# Rigid-shift estimate of the polarizability

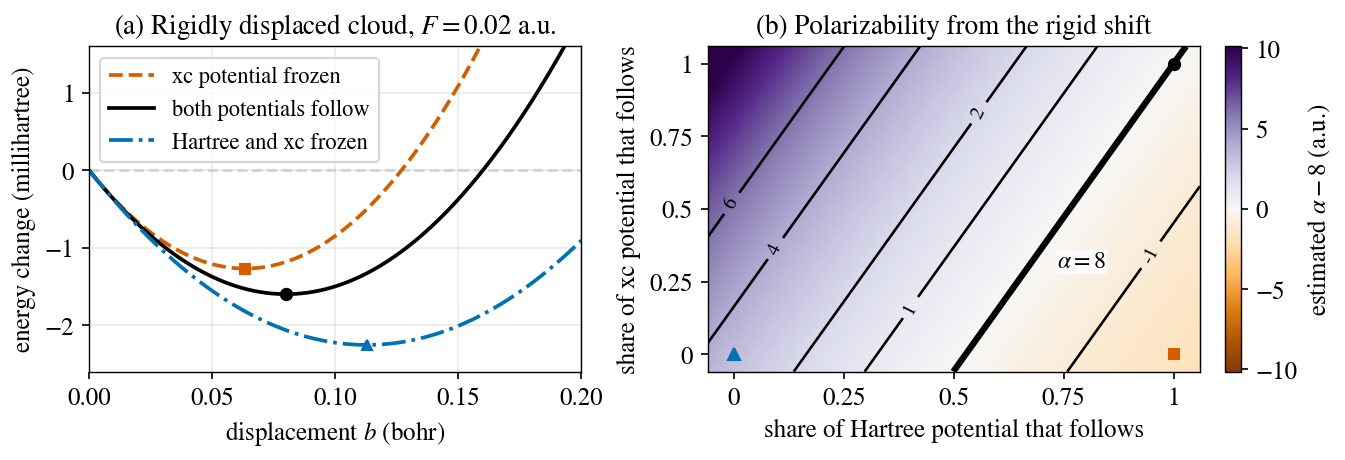

The **rigid-shift estimate** obtains a polarizability $\alpha$ by displacing an electron cloud without deforming it and minimizing its energy in a uniform electric field $F$. The example is a model system, two mutually repelling electrons in a harmonic trap of frequency $\omega = 1/2$ (atomic units), with the field-free density taken from the local density approximation.

**Procedure.** For $N$ electrons displaced by $b$ along the force of the field, the energy change is

$$\Delta E(b) = \tfrac{N}{2}\,k\,b^2 - N F b .$$

The minimum lies at $b = F/k$. The induced dipole is $Nb$, so $\alpha = Nb/F = N/k$. In panel (a), $N/F = 100$, and the position of each marker times 100 is the estimate. The black dot gives $0.08 \times 100 = 8$, the exact value $N/\omega^2$. All three curves leave the origin with the same slope, $-NF$; the settings act only on the stiffness $k$.

**Settings.** The two settings are the shares $u$ and $v$ of the Hartree and exchange-correlation (xc) potentials that move with the cloud. A share that follows costs no energy, since the internal energy is unchanged by a common translation. A frozen share stays at the trap centre and adds its density-averaged curvature to that of the trap:

$$k = \omega^2 + (1-u)\,\kappa_\mathrm{H} + (1-v)\,\kappa_\mathrm{xc}.$$

The frozen Hartree potential is a hill ($\kappa_\mathrm{H}<0$) and softens the trap; the frozen xc potential is a well ($\kappa_\mathrm{xc}>0$) and stiffens it. Intermediate shares serve to map the cancellation between them.

**Reading the map.** Because $k$ is linear in both shares, the contours in panel (b) are straight and parallel. Their slope is $-\kappa_\mathrm{H}/\kappa_\mathrm{xc}$. The thick line climbs from $u \approx 0.53$ at $v = 0$ to the black dot at $(1,1)$, which gives $1/0.47 \approx 2.1$: the hill is about twice as strongly curved as the well.

Every point on this line yields $\alpha = 8$, but only the black dot does so with both potentials following fully. Elsewhere on the line, two errors cancel. A correct polarizability is therefore no proof of a consistent response calculation.

The map also shows where errors grow fastest. Since $\alpha = N/k$, a given change in $k$ matters more when the trap is already soft. The most sensitive corner is the one where the xc potential follows and the Hartree potential does not.

**Accuracy.** With the xc potential frozen, alone or together with the Hartree potential, the estimate is a lower bound, because a real cloud can also deform. Full linear-response calculations give 6.36 for the case of the orange square and 11.53 for that of the blue triangle. Compared with the marker positions in panel (a), deformation adds only a few per cent at most.